DBR laser at 1064 nm: the assumption of a constant effective length

PROBLEM

A GaAs-based laser has an active section (length L_a), a phase section (L_p) and a passive Bragg grating (length L, coupling coefficient κ). Heaters tune the sections. The usual results treat the grating as a mirror at a fixed depth L_eff.
(a) Find where this assumption enters.
(b) Derive the first correction to the reflection phase.
(c) Derive the corrected wavelength jump at a mode hop, and the continuous tuning between hops.
(d) Evaluate the corrections.
(e) Decide whether the phase-section tracking rule changes.

Data. The model laser has these assumed parameters: L_a = 300 μm, L_p = 100 μm, L = 300 μm, κ = 60 cm⁻¹, group index N = 3.7 in all sections, and thermo-optic coefficient dn/dT = 2.5 × 10⁻⁴ K⁻¹.

Premises. The grating is uniform and lossless, and its far end returns no wave. The section joints do not reflect. Gain and the other losses are equal for neighbouring modes, and the mode of lowest threshold oscillates. Heating acts through the refractive index alone and leaves κ unchanged. Phases are linearised in the small changes of wavelength and index. The photon energy, 1.17 eV, lies below the compiled GaAs gap of 1.42 eV at 300 K (Wing 2021), consistent with a grating modelled as transparent.

SOLUTION

(a) Where the assumption enters

Take the time factor exp(iωt) and the detuning δ = β − π/Λ, where β is the propagation constant in the grating and Λ its period. The forward and backward amplitudes A and B obey

A′ = −iδA − iκB,  B′ = iκA + iδB,  B(L) = 0.

With γ² = κ² − δ², their solution gives

r = B(0)/A(0) = −iκ sinh(γL) / [γ cosh(γL) + iδ sinh(γL)].

For |δ| < κ the phase of r is −π/2 − ψ(δ), with

ψ(δ) = arctan[δ tanh(γL)/γ].

At δ = 0, |r| = tanh(κL) and dψ/dδ = tanh(κL)/κ. A mirror at depth L_eff would give ψ = 2L_eff δ, hence

L_eff = tanh(κL)/(2κ).

The assumption is the replacement of ψ(δ) by this straight line at every detuning the laser reaches.

Write L_s = L_a + L_p and L_t = L_s + L_eff. A wavelength change Δλ alters every propagation constant by b = −2πNΔλ/λ², and an index change Δn_i adds 2πΔn_i/λ in section i. Keeping the round-trip phase constant with the straight line gives

Δλ/λ = (Δn_a L_a + Δn_p L_p + Δn_g L_eff)/(N L_t),

where Δn_g is the index change of the grating. Setting the round-trip phase difference of neighbouring modes to 2π gives the spacing

J₀ = λ²/(2N L_t).

The Bragg peak stays at δ = 0, so Δλ_B/λ = Δn_g/N.

(b) The first correction to the phase

Let T = tanh(κL). The derivative of tanh(γL)/γ with respect to γ² is [γL sech²(γL) − tanh(γL)]/(2γ³). Since γ² differs from κ² by −δ²,

tanh(γL)/γ = T/κ + δ²[T − κL(1 − T²)]/(2κ³) + …

Inserting this in arctan y = y − y³/3 + … gives

ψ(δ) = 2L_eff δ + Cδ³ + …,
C = [3T − 3κL(1 − T²) − 2T³]/(6κ³).

There is no quadratic term, because ψ is odd in δ.

(c) Jump and continuous tuning

The reflectivity follows from r:

1/|r|² = 1 + γ²/[κ² sinh²(γL)].

Inside the stop band, γ/sinh(γL) rises as |δ| grows, so |r| falls. Outside it, with g² = δ² − κ², the last term becomes g²/[κ² sin²(gL)], which is at least 1/(κL)², its value at the band edge. A mode inside the stop band therefore has a higher |r| than any mode outside. The laser selects the mode with the smallest |δ|, and it hops when two neighbours sit at +δ_h and −δ_h.

Their round-trip phases differ by 2π, so

2L_s δ_h + ψ(δ_h) = π.

The straight line gives δ₀ = π/(2L_t). With the cubic term, to first order in C,

δ_h = δ₀(1 − ε),  ε = Cδ₀²/(2L_t) = π²C/(8L_t³).

The wavelength jump is λ²(2δ_h)/(2πN), hence

J = J₀(1 − ε).

Now heat the grating alone. Between two hops, the oscillating mode moves from −δ_h to +δ_h, and ψ increases by 2ψ(δ_h). The constant round-trip phase requires 2L_s b = −2ψ(δ_h). The grating's index contribution is therefore

2πΔn_g/λ = 2δ_h − b = 2δ_h + ψ(δ_h)/L_s = π/L_s.

The index step between hops is Δn_g = λ/(2L_s), whatever the shape of ψ. The Bragg peak moves by P = λ²/(2N L_s) in this step. The continuous shift S of the laser wavelength is

S = λ²ψ(δ_h)/(2πN L_s) = P − J.

With the straight line, S₀ = J₀L_eff/L_s. The correction gives

S = S₀ + εJ₀ = S₀(1 + εL_s/L_eff).

What the jump loses, the continuous shift gains.

(d) Size in the model laser

The effective length is L_eff = 78.9 μm, and L_t = 479 μm. The straight line puts the hop at δ₀/κ = 0.547, inside the stop band. The coefficient C is positive here, and

ε = 0.51 %.

Quantity | constant L_eff | with cubic term
Jump at a hop | 0.3195 nm | 0.3178 nm
Continuous shift between hops | 0.06301 nm | 0.06463 nm
Bragg shift between hops | 0.3825 nm | 0.3825 nm

The continuous shift grows by 2.6 %, a larger relative change than that of the jump, because L_s exceeds L_eff.

Check: solving the hop condition with the complete arctangent gives a jump reduction of 0.52 %. The cubic term reproduces this reduction to within a tenth of its value.

L_a, the length of the active section, is varied in the plot of the fractional jump reduction, with L_p = 100 μm, L = 300 μm and κ = 60 cm⁻¹ held fixed. The reduction shrinks as the active section lengthens. The two curves nearly coincide at the model laser's 300 μm and separate towards short active sections, where the cubic term gives too small a reduction.

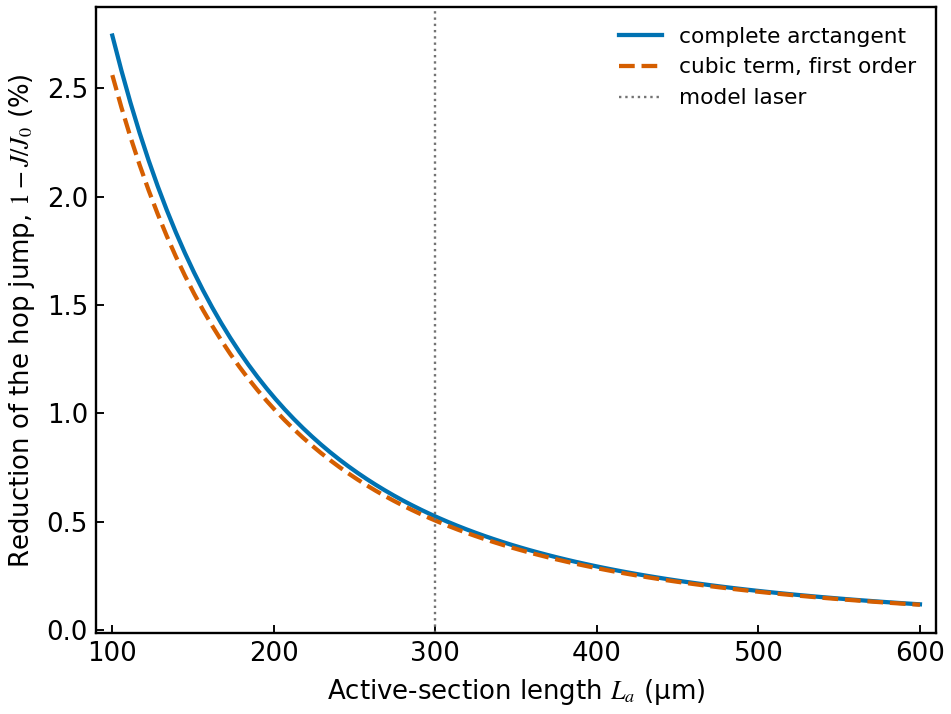

The temperature step of the grating between hops is λ/(2L_s dn/dT) = 5.32 K. It does not depend on L_eff or on C.

(e) The tracking rule

To follow the Bragg peak without a hop, δ must stay constant. Then ψ(δ) stays constant as well, and b = −2πΔn_g/λ. The remaining round-trip phase is constant if

Δn_a L_a + Δn_p L_p = Δn_g(L_a + L_p).

For an unheated active section,

Δn_p = Δn_g(L_a + L_p)/L_p.

The phase section of the model laser needs 4.00 times the index change of the grating. This rule contains neither L_eff nor C, so the curvature of the reflection phase leaves it unchanged.

ANSWER

Dropping the constant effective length reduces the hop jump by the fraction ε = π²C/(8L_t³) to first order and lengthens the continuous shift by εJ₀. Under the stated premises, the heating step between hops and the tracking rule remain as they were.